# Vanishing curvature of subspace rotations with fractional occupations

## 1. Premises and statement

Direct minimisation treats orthonormal orbitals $\phi_n$ and occupations $f_n$ as separate variables. A subspace rotation mixes the orbitals among themselves and leaves their span unchanged. The curvatures along these rotations form one block of the Hessian that a second-order method inverts.

**Conventions.**

- $H$ is a Hermitian $M\times M$ matrix that does not depend on the orbitals or the occupations. This is the meaning of "non-interacting" here.
- $H\psi_n=\varepsilon_n\psi_n$, with orthonormal $\psi_n$ and $\varepsilon_1\le\dots\le\varepsilon_M$. Matrix elements refer to this basis.
- Each index labels one spin orbital, so $0\le f_n\le1$. A common weight (spin degeneracy, k-point weight) multiplies every curvature of a block and cancels from their ratios.
- $\beta=1/k_BT$, and $\mu$ is the chemical potential.
- For a pair $i<j$, the spacing is $\Delta=\varepsilon_j-\varepsilon_i\ge0$.

**Functional.** The one-particle density matrix is $\rho=\sum_n f_n|\phi_n\rangle\langle\phi_n|$. Energy, entropy and grand potential are

$$E=\operatorname{tr}(H\rho),\qquad S=-k_B\operatorname{tr}\left[\rho\ln\rho+(1-\rho)\ln(1-\rho)\right],$$

$$\Omega[\rho]=E-\mu\operatorname{tr}\rho-TS. \tag{1}$$

The reference point $\rho_0$ has $\phi_n=\psi_n$. Its occupations are Fermi–Dirac unless stated otherwise:

$$f_n=\frac{1}{1+e^{x_n}},\qquad x_n=\beta(\varepsilon_n-\mu). \tag{2}$$

**Rotation.** Turn one pair through the angle $t$ with phase $\gamma$, and keep all occupations fixed:

$$\phi_i=\cos t\,\psi_i+e^{i\gamma}\sin t\,\psi_j,\qquad \phi_j=\cos t\,\psi_j-e^{-i\gamma}\sin t\,\psi_i. \tag{3}$$

This is $\phi_n=e^{K}\psi_n$ with an anti-Hermitian $K$ whose nonzero elements are $K_{ji}=te^{i\gamma}$ and $K_{ij}=-te^{-i\gamma}$. A general rotation has one complex number $K_{ji}$ for each pair. Set $K_{nn}=0$, since a change of orbital phase leaves $\rho_0$ unchanged.

A rotation preserves the eigenvalues of $\rho$, hence $\operatorname{tr}\rho$ and $S$. So $E$ and $\Omega$ change by the same amount, and one curvature serves both:

$$C_{ij}=\left.\frac{d^2E}{dt^2}\right|_{t=0}=\left.\frac{d^2\Omega}{dt^2}\right|_{t=0}.$$

**To be shown.** The Hessian in the variables $K_{ji}$ is diagonal, with entries

$$C_{ij}=2(f_i-f_j)(\varepsilon_j-\varepsilon_i). \tag{4}$$

When both levels approach $\mu$ at fixed $T>0$,

$$C_{ij}\simeq\frac{(\varepsilon_j-\varepsilon_i)^2}{2k_BT}, \tag{5}$$

where $\simeq$ means that the ratio of the two sides tends to 1. At fixed ends of the spectrum, the condition number of the pairs that straddle $\mu$ then grows as the inverse square of the level spacing at $\mu$.

## 2. Route A: expand the energy along the rotation

### A1. One pair, any angle

Insert (3) into the expectation values of $H$. The cross terms vanish because $\langle\psi_i|H|\psi_j\rangle=0$:

$$\langle\phi_i|H|\phi_i\rangle=\varepsilon_i\cos^2t+\varepsilon_j\sin^2t=\varepsilon_i+\Delta\sin^2t,$$

$$\langle\phi_j|H|\phi_j\rangle=\varepsilon_j\cos^2t+\varepsilon_i\sin^2t=\varepsilon_j-\Delta\sin^2t.$$

Weight these with $f_i$ and $f_j$. The other orbitals do not move, so

$$E(t)-E(0)=(f_i-f_j)\,\Delta\,\sin^2t. \tag{6}$$

The phase $\gamma$ has dropped out. The slope at $t=0$ is zero. The second derivative of $\sin^2t$ at $t=0$ is 2, which gives (4).

At $t=\pi/2$ the two orbitals have exchanged their occupations. The cost of the exchange, $(f_i-f_j)\Delta=C_{ij}/2$, is the full height of the energy profile along the rotation.

### A2. All pairs together

For a general $K$,

$$\rho=e^{K}\rho_0e^{-K}=\rho_0+[K,\rho_0]+\tfrac12\left[K,[K,\rho_0]\right]+O(K^3).$$

Both $H$ and $\rho_0$ are diagonal, so

$$[K,\rho_0]_{nm}=(f_m-f_n)K_{nm},\qquad [H,K]_{mn}=(\varepsilon_m-\varepsilon_n)K_{mn}.$$

*First order.* The commutator $[K,\rho_0]$ has zero diagonal, so its trace with $H$ vanishes. The reference point is stationary against every rotation.

*Second order.* Cyclic invariance of the trace gives $\operatorname{tr}(H[K,X])=\operatorname{tr}([H,K]X)$ for any $X$. Take $X=[K,\rho_0]$ and use $K_{mn}K_{nm}=-|K_{mn}|^2$:

$$\tfrac12\operatorname{tr}\left([H,K][K,\rho_0]\right)=\tfrac12\sum_{m,n}(f_m-f_n)(\varepsilon_n-\varepsilon_m)|K_{mn}|^2.$$

Each pair occurs twice in the sum, with equal terms. Therefore

$$E(K)-E(0)=\sum_{i<j}(f_i-f_j)(\varepsilon_j-\varepsilon_i)|K_{ji}|^2+O(K^3). \tag{7}$$

No term couples two different pairs. In the real variables $\operatorname{Re}K_{ji}$ and $\operatorname{Im}K_{ji}$ the Hessian is diagonal, and each $C_{ij}$ of (4) occurs twice as an eigenvalue.

### A3. Insert the Fermi function

Define the midpoint and half-spacing of the pair in units of $k_BT$:

$$\bar x=\frac{x_i+x_j}{2},\qquad \delta=\frac{x_j-x_i}{2}=\frac{\Delta}{2k_BT}.$$

Write (2) as $f_n=\tfrac12\left[1-\tanh(x_n/2)\right]$. Use

$$\tanh b-\tanh a=\frac{\sinh(b-a)}{\cosh a\cosh b},\qquad 2\cosh a\cosh b=\cosh(a+b)+\cosh(b-a),$$

with $a=x_i/2$ and $b=x_j/2$. Then

$$f_i-f_j=\frac{\sinh\delta}{\cosh\bar x+\cosh\delta},\qquad C_{ij}=\frac{2\Delta\sinh\delta}{\cosh\bar x+\cosh\delta}. \tag{8}$$

Let $\delta\to0$ at fixed $\bar x$. The numerator behaves as $2\Delta\delta$. The denominator tends to $1+\cosh\bar x=2\cosh^2(\bar x/2)$. Hence

$$C_{ij}\simeq\frac{\Delta^2}{2k_BT}\,\frac{1}{\cosh^2(\bar x/2)}. \tag{9}$$

For $\bar x\to0$ this is (5). One factor of $\Delta$ is the energy difference. The other comes from the occupation difference, $f_i-f_j\simeq\Delta/4k_BT$.

### A4. Bounds

Call a pair *straddling* if $\varepsilon_i\le\mu<\varepsilon_j$. Then $|\bar x|\le\delta$, so $1\le\cosh\bar x\le\cosh\delta$. Put the two extremes into (8), and use $\sinh\delta/(1+\cosh\delta)=\tanh(\delta/2)$:

$$\Delta\tanh\delta\le C_{ij}\le2\Delta\tanh(\delta/2). \tag{10}$$

The upper bound needs no more than $\cosh\bar x\ge1$, so it holds for every pair.

For $y\ge0$, $\tanh y\le y$. The derivative of $\tanh y$ is then $1-\tanh^2y\ge1-y^2$, and integration gives $\tanh y\ge y-y^3/3$. Since $\Delta\,\delta=\Delta^2/2k_BT$, a straddling pair obeys

$$1-\frac{\delta^2}{3}\le\frac{C_{ij}}{\Delta^2/2k_BT}\le1. \tag{11}$$

So (5) is an upper bound, and the true curvature falls short of it by a fraction of at most $\Delta^2/12(k_BT)^2$, wherever $\mu$ lies between the two levels.

## 3. Route B: invert the thermal response

This route does not evaluate the energy of the rotated orbitals. It finds the response of $\rho$ to a static perturbation, inverts the response to obtain the stiffness of $\Omega$, and projects that stiffness on the direction of the rotation.

### B1. Variational principle

Let $T>0$ and let $V$ be a Hermitian matrix. By the Gibbs variational principle for independent fermions, $\Omega[\rho]+\operatorname{tr}(V\rho)$ has a single minimum on $0\le\rho\le1$, at

$$\rho_V=\left[1+e^{\beta(H+V-\mu)}\right]^{-1}.$$

This is the one-particle density matrix of the grand canonical ensemble of $H+V$. Its eigenvalues lie strictly between 0 and 1. The minimum is therefore interior, $\Omega$ is smooth around it, and the first variation vanishes:

$$d\Omega=-\operatorname{tr}(V\,d\rho)\quad\text{at }\rho=\rho_V. \tag{12}$$

For $V=0$, (12) says that $\Omega$ is stationary at $\rho_0$ against every Hermitian change of $\rho$, changes of occupation included.

### B2. Response in imaginary time

Work in Fock space, with fermion operators $c_n$ for the states $\psi_n$ and number operators $\hat n_n=c_n^\dagger c_n$:

$$\hat G=\sum_n(\varepsilon_n-\mu)\,\hat n_n,\qquad \hat V=\sum_{a,b}V_{ab}\,c_a^\dagger c_b,\qquad \rho_{ji}=\langle c_i^\dagger c_j\rangle.$$

The Duhamel expansion to first order in $V$ is

$$e^{-\beta(\hat G+\hat V)}=e^{-\beta\hat G}\left[1-\int_0^\beta d\tau\,\hat V(\tau)\right]+O(V^2),\qquad \hat V(\tau)=e^{\tau\hat G}\hat Ve^{-\tau\hat G}.$$

Apply it to the numerator and the denominator of a thermal average. The first-order change in the average of an operator $\hat A$ is

$$\langle\hat A\rangle-\langle\hat A\rangle_0=-\int_0^\beta d\tau\left[\langle\hat V(\tau)\hat A\rangle_0-\langle\hat V\rangle_0\langle\hat A\rangle_0\right]. \tag{13}$$

In the unperturbed ensemble the $\hat n_n$ are independent variables with values 0 and 1 and means $f_n$. Write $X$ for the first-order part of $\rho_V-\rho_0$.

*Off-diagonal elements.* Take $\hat A=c_i^\dagger c_j$ with $i\ne j$, so that $\langle\hat A\rangle_0=0$. This operator moves a particle from $j$ to $i$. A term of $\hat V$ contributes to the trace if it moves the particle back, and the one such term is $V_{ji}c_j^\dagger c_i$. Its imaginary-time dependence is a factor $e^{\tau\Delta}$, and

$$\langle c_j^\dagger c_i\,c_i^\dagger c_j\rangle_0=\langle\hat n_j(1-\hat n_i)\rangle_0=f_j(1-f_i).$$

Then (13) reads

$$X_{ji}=-\chi_{ij}V_{ji},\qquad \chi_{ij}=f_j(1-f_i)\int_0^\beta e^{\tau\Delta}\,d\tau. \tag{14}$$

With this sign convention the susceptibility $\chi_{ij}$ is positive.

For $\Delta>0$ the integral is $(e^{\beta\Delta}-1)/\Delta$. From (2), $f_n/(1-f_n)=e^{-x_n}$, which gives the detailed-balance relation $f_j(1-f_i)\,e^{\beta\Delta}=f_i(1-f_j)$. Hence

$$\chi_{ij}=\frac{f_i(1-f_j)-f_j(1-f_i)}{\Delta}=\frac{f_i-f_j}{\Delta}=\chi_{ji}. \tag{15}$$

For $\Delta=0$, (14) gives $\chi_{ij}=\beta f_i(1-f_i)$.

*Diagonal elements.* Take $\hat A=\hat n_n$. Off-diagonal terms of $\hat V$ have zero trace with it. The diagonal terms do not depend on $\tau$. By independence, the bracket in (13) reduces to $V_{nn}$ times the variance of $\hat n_n$:

$$X_{nn}=-\chi_{nn}V_{nn},\qquad \chi_{nn}=\beta f_n(1-f_n).$$

Thus $X_{mn}=-\chi_{mn}V_{mn}$ for all $m$ and $n$. Each element of $\rho$ responds to the matching element of $V$.

### B3. Stiffness of the grand potential

By (12) at $V=0$, the expansion of $\Omega$ about $\rho_0$ has no linear term:

$$\Omega[\rho_0+X]=\Omega[\rho_0]+\tfrac12Q(X,X)+O(X^3),$$

with $Q$ a symmetric bilinear form. At $\rho_0+X$, the derivative of $\Omega$ in a direction $Y$ is $Q(X,Y)+O(X^2)$. Comparison with (12) gives $Q(X,Y)=-\operatorname{tr}(VY)$, where $V$ is the perturbation that produces $X$.

Every $\chi_{mn}$ is positive. So every Hermitian $X$ is produced by some $V$, namely $V_{mn}=-X_{mn}/\chi_{mn}$. Set $Y=X$:

$$\Omega[\rho_0+X]-\Omega[\rho_0]=\frac12\sum_{m,n}\frac{|X_{mn}|^2}{\chi_{mn}}+O(X^3). \tag{16}$$

### B4. Project on the rotation

To first order in $t$, (3) adds $te^{i\gamma}\psi_j$ to $\psi_i$ and $-te^{-i\gamma}\psi_i$ to $\psi_j$. The density matrix changes by

$$X=t\,(f_i-f_j)\left(e^{i\gamma}|\psi_j\rangle\langle\psi_i|+e^{-i\gamma}|\psi_i\rangle\langle\psi_j|\right)+O(t^2).$$

First-order changes from different pairs add, so for a general rotation

$$X_{ji}=(f_i-f_j)K_{ji}+O(K^2). \tag{17}$$

Equation (16) has no linear term. The $O(K^2)$ part of $X$ therefore enters $\Omega$ at third order, and

$$\Omega(K)-\Omega(0)=\sum_{i<j}\frac{(f_i-f_j)^2}{\chi_{ij}}\,|K_{ji}|^2+O(K^3).$$

The Hessian is diagonal. With (15), its entries are

$$C_{ij}=\frac{2(f_i-f_j)^2}{\chi_{ij}}=2\chi_{ij}\Delta^2=2(f_i-f_j)\Delta, \tag{18}$$

which is (4).

### B5. Limit and bounds

Let both levels approach $\mu$. In (14) the integral tends to $\beta$ and the prefactor to $1/4$. So $\chi_{ij}\to1/4k_BT$, and $C_{ij}=2\chi_{ij}\Delta^2$ gives (5).

For the bounds, use $-df/d\varepsilon=\beta f(1-f)=(\beta/4)\cosh^{-2}(x/2)$. By (15), $\chi_{ij}$ is the mean of this function between the two levels:

$$\chi_{ij}=\frac{\beta}{4}\,\frac{1}{x_j-x_i}\int_{x_i}^{x_j}\frac{dx}{\cosh^2(x/2)}.$$

The factor $\cosh^{-2}(x/2)=1-\tanh^2(x/2)$ lies between $1-x^2/4$ and 1. The mean of $x^2$ over an interval with midpoint $\bar x$ and half-width $\delta$ is $\bar x^2+\delta^2/3$. For a straddling pair this is at most $4\delta^2/3$. Therefore

$$\frac{\beta}{4}\left(1-\frac{\delta^2}{3}\right)\le\chi_{ij}\le\frac{\beta}{4}. \tag{19}$$

Multiplication by $2\Delta^2$ reproduces (11).

Equation (18) splits the curvature into two factors. The stiffness against a change of $X_{ji}$ is $2/\chi_{ij}\ge8k_BT$ and stays finite. The factor $(f_i-f_j)^2$ is the squared Jacobian from $K_{ji}$ to $X_{ji}$, and it vanishes with $\Delta^2$. The curvature vanishes because a given angle moves the density matrix less and less as the occupations become equal.

## 4. Condition number

Assume $\varepsilon_1\le\mu<\varepsilon_M$. Let $\varepsilon_p$ be the highest level not above $\mu$, and define

$$\Delta_F=\varepsilon_{p+1}-\varepsilon_p,\qquad \delta_F=\frac{\Delta_F}{2k_BT},\qquad W=\varepsilon_M-\varepsilon_1.$$

Let $\kappa$ be the ratio of the largest to the smallest curvature among the straddling pairs. The Hessian is diagonal, so including further pairs cannot lower the largest entry or raise the smallest. Hence $\kappa$ is a lower bound on the condition number of any larger set of rotations with positive curvatures.

Both factors in (4) grow when $\varepsilon_j$ rises or $\varepsilon_i$ falls. The stiffest straddling pair is therefore $(1,M)$ and the softest is $(p,p+1)$:

$$\kappa=\frac{C_{1M}}{C_{p,p+1}}=\frac{(f_1-f_M)\,W}{(f_p-f_{p+1})\,\Delta_F}. \tag{20}$$

Apply (11) to the softest pair. For $\delta_F^2<3$,

$$\kappa_0\le\kappa\le\frac{\kappa_0}{1-\delta_F^2/3},\qquad \kappa_0=\frac{4(f_1-f_M)\,W\,k_BT}{\Delta_F^2}. \tag{21}$$

**Two limits.**

- $\Delta_F\to0$ at fixed $T$, $\varepsilon_1$ and $\varepsilon_M$: $\kappa\simeq\kappa_0\propto\Delta_F^{-2}$. This is the inverse-square law.
- $T\to0$ with $\varepsilon_p<\mu<\varepsilon_{p+1}$: both occupation differences in (20) tend to 1, and $\kappa\to W/\Delta_F$.

The limiting curvatures $\Delta_F^2/2k_BT$ and $2\Delta_F$ are equal at $\Delta_F=4k_BT$. Take this as the definition of the crossover.

**Cost of steepest descent.** On the quadratic form (7), a gradient step of length $\eta$ multiplies each angle by $1-\eta C_{ij}$. Among the straddling pairs, the largest modulus of these factors is least when the stiffest pair $(1,M)$ and the softest pair $(p,p+1)$ have opposite factors, at $\eta=2/(C_{1M}+C_{p,p+1})$. It then equals $(\kappa-1)/(\kappa+1)$. Reducing every straddling angle by a factor $r$ at this step length takes

$$n_{\rm SD}=\frac{\ln r}{\ln\left[(\kappa+1)/(\kappa-1)\right]}\simeq\frac{\kappa}{2}\ln r\qquad(\kappa\to\infty) \tag{22}$$

steps. The count inherits the inverse square of the spacing.

**Change of variables.** Use the elements $X_{ji}$ of (17) in place of the angles. The curvatures become $2/\chi_{ij}$. From (10) and (18), a straddling pair has

$$\frac{\beta}{4}\,\frac{\tanh\delta}{\delta}\le\chi_{ij}\le\frac{\beta}{4}.$$

The function $\delta\coth\delta$ increases with $\delta$, and $\delta\le\beta W/2$. The condition number of the straddling pairs in these variables therefore obeys

$$\kappa_X\le\frac{\beta W}{2}\coth\frac{\beta W}{2}. \tag{23}$$

The level spacing does not appear. Rescaling each angle by $f_i-f_j$ removes the inverse-square growth.

## 5. A slab of increasing thickness

**Model.** Represent an Al(110) wiring film by free electrons of mass $m_e$ between two hard walls. All parameters are assumed, and the results belong to the model, not to aluminium:

- an fcc lattice with cubic constant $a$ = 0.40 nm and $z$ = 3 electrons per atom, which sets the density and the layer spacing;
- an electronic temperature $k_BT$ = 0.2 eV;
- a basis of all slab states up to the cutoff $E_c$ = 50 eV.

The (110) layers of an fcc lattice are $d=a/(2\sqrt2)$ apart, here 0.141 nm. A slab of $N$ layers is given the width $L=Nd$.

With four atoms per cubic cell the electron density is $4z/a^3$. Hold $\mu$ at the Fermi energy of the free-electron gas of that density:

$$k_F=\frac{(12\pi^2z)^{1/3}}{a},\qquad \mu=\frac{\hbar^2k_F^2}{2m_e},\qquad v_F=\frac{\hbar k_F}{m_e}.$$

This gives $\mu$ = 11.9 eV and $v_F$ = 2.05 × 10⁶ m/s.

**Levels.** Allow rotations that conserve spin and in-plane wave vector. Take the block of one spin at zero in-plane wave vector. Its states are standing waves with $n$ half-wavelengths across the slab:

$$\varepsilon_n=\frac{\hbar^2}{2m_e}\left(\frac{n\pi}{L}\right)^2=\mu\,\frac{n^2}{\nu^2},\qquad \nu=\frac{k_FL}{\pi}.$$

Then $p=\lfloor\nu\rfloor$ and $M=\lfloor\nu\sqrt{E_c/\mu}\rfloor$, and

$$\Delta_F=\mu\,\frac{2p+1}{\nu^2},\qquad W=\mu\,\frac{M^2-1}{\nu^2}.$$

**Thick slabs.** Since $|2p+1-2\nu|\le1$,

$$\Delta_F\simeq\frac{2\mu}{\nu}=\frac{\pi\hbar v_F}{L}\qquad(L\to\infty).$$

In the same limit $W\to E_c$ and $f_1-f_M\to g$, where $g=f(0)-f(E_c)$ is the difference of the Fermi function between the band bottom and the cutoff. For the assumed parameters $g=1$ to the figures printed. By (21),

$$\kappa\simeq\kappa_\infty=\frac{4gE_c\,k_BT}{(\pi\hbar v_F)^2}\,L^2. \tag{24}$$

The crossover $\pi\hbar v_F/L=4k_BT$ lies at $L$ = 5.30 nm, or 37.5 layer spacings.

**Values.** The curvature in the table comes from (4), $\kappa$ from (20) and $\kappa_\infty$ from (24).

| $N$ | $L$ (nm) | $\Delta_F$ (eV) | $C_{p,p+1}$ (eV) | $\Delta_F^2/2k_BT$ (eV) | $\kappa$ | $\kappa_\infty$ |
|---|---|---|---|---|---|---|
| 10 | 1.41 | 2.82 | 3.43 | 19.9 | 28.0 | 4.45 |
| 20 | 2.83 | 1.46 | 1.77 | 5.31 | 54.4 | 17.8 |
| 80 | 11.3 | 0.373 | 0.309 | 0.348 | 321 | 285 |
| 320 | 45.3 | 0.0938 | 0.0217 | 0.0220 | 4600 | 4560 |
| 640 | 90.5 | 0.0469 | 0.00547 | 0.00549 | 1.82 × 10⁴ | 1.82 × 10⁴ |

- The first two slabs are thinner than the crossover. Doubling $N$ from 10 to 20 multiplies $\kappa$ by 1.94.
- The last two are thicker than the crossover. Doubling $N$ from 320 to 640 multiplies $\kappa$ by 3.97, close to the factor 4 of (24).
- At $N$ = 640 the softest curvature lies 0.30 per cent below (5). This is within the 0.46 per cent allowed by (11).
- For a reduction factor $r$ = 1000, (22) gives 97 steps for the thinnest slab and 6.3 × 10⁴ for the thickest.
- Since $W<E_c$, (23) bounds $\kappa_X$ by 125 at every thickness. The angle variables exceed this bound in the last three rows.

The two bounds (10) on the curvature of a straddling pair, plotted against the spacing at $k_BT$ = 0.2 eV, merge into the quadratic law (5) well below the crossover $\Delta=4k_BT$ = 0.80 eV. Well above it they approach $\Delta$ and $2\Delta$, so the position of $\mu$ between the two levels matters by up to a factor 2. The points are $C_{p,p+1}$ against $\Delta_F$ for the five slabs of the table; all lie between the bounds, and they move down onto (5) as the slab thickens.

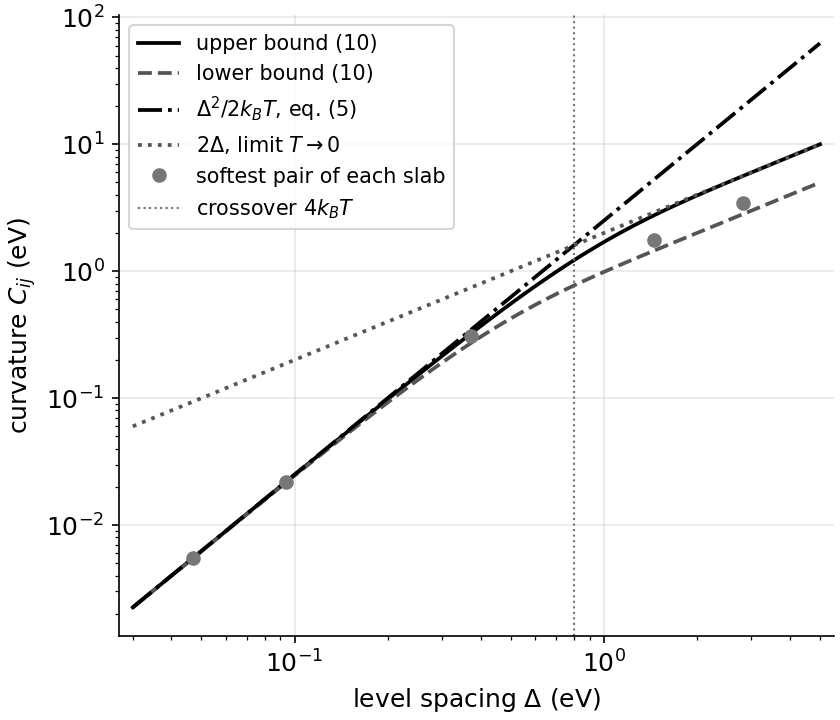

## 6. What each route assumes

### Shared premises

- $H$ is fixed, so $E$ is linear in $\rho$.
- The expansion point consists of orthonormal eigenstates of $H$.
- The occupations do not change during the rotation.
- Curvature is measured per spin orbital, with respect to the angle in (3). The condition number (20) refers to these unscaled angles.
- The inverse-square law takes $\Delta_F\to0$ at fixed $T>0$ and fixed ends of the spectrum. In the slab this means $L\to\infty$ at fixed $\mu$ and $E_c$.

### Route A

Steps A1 and A2 use the unitarity of the rotation and the eigenvalue equation. They use no temperature, no ensemble and no form of the entropy. Equations (4), (6) and (7) therefore hold for arbitrary fixed occupations, with three consequences.

1. Equal occupations give zero curvature, and by (6) a flat energy at every angle. Rotations among filled states, or among empty states, are of this kind.
2. Inverted occupations, $f_i<f_j$ with $\varepsilon_i<\varepsilon_j$, give negative curvature. The reference point is then not a minimum, and the energy falls until the two orbitals are exchanged at $t=\pi/2$.
3. Let $f_n=f(\varepsilon_n)$ for any function $f$ with three continuous derivatives. Taylor expansion about the midpoint $\bar\varepsilon$ of the pair gives

$$C_{ij}=-2f'(\bar\varepsilon)\,\Delta^2+O(\Delta^4).$$

So the power $\Delta^2$ follows from the smoothness of the occupation function. The Fermi–Dirac form enters at A3 and fixes the coefficient through $-f'(\mu)=1/4k_BT$. For Gaussian smearing, $f=\tfrac12\operatorname{erfc}[(\varepsilon-\mu)/\sigma]$, the slope is $-f'(\mu)=1/(\sigma\sqrt\pi)$, and (5) becomes $C_{ij}\simeq2\Delta^2/(\sigma\sqrt\pi)$.

### Route B

This route uses thermal equilibrium from its first step.

- It needs $T>0$. Then $0<f_n<1$, the minimum is interior, and every $\chi_{mn}$ can be inverted.
- It needs the entropy in (1) together with the occupations (2). They make $\Omega$ stationary against all changes of $\rho$, which is what removes the $O(K^2)$ part of (17).
- It needs the grand canonical ensemble of independent fermions, for the averages in (13).
- It is an expansion to second order, so it gives the curvature and not the profile (6).

In return, (16) covers every direction in the space of density matrices. A change of the occupation $f_n$ has the curvature $1/\chi_{nn}=k_BT/[f_n(1-f_n)]\ge4k_BT$. In the variables $X_{mn}$ no curvature vanishes with the level spacing.

### Why the routes agree

Route A finds the whole cost in $E$. Route B finds it in the Hessian of $\Omega$, which is the Hessian of $-TS$ because the other terms of (1) are linear in $\rho$. To reconcile them, split the change of $\rho$ under (3) into two parts.

- The first-order part is off-diagonal. It leaves $E$ unchanged and, by (16), lowers $TS$ by $(f_i-f_j)^2t^2/\chi_{ij}$.
- The second-order part is diagonal and moves the weight $(f_i-f_j)t^2$ from level $i$ to level $j$. It raises $E$ by $(f_i-f_j)\Delta\,t^2$. Since $\Omega$ is stationary, it raises $TS$ by the same amount.

A rotation conserves $S$, so the two changes of $TS$ cancel:

$$\frac{(f_i-f_j)^2}{\chi_{ij}}=(f_i-f_j)\,\Delta=\frac{C_{ij}}{2}.$$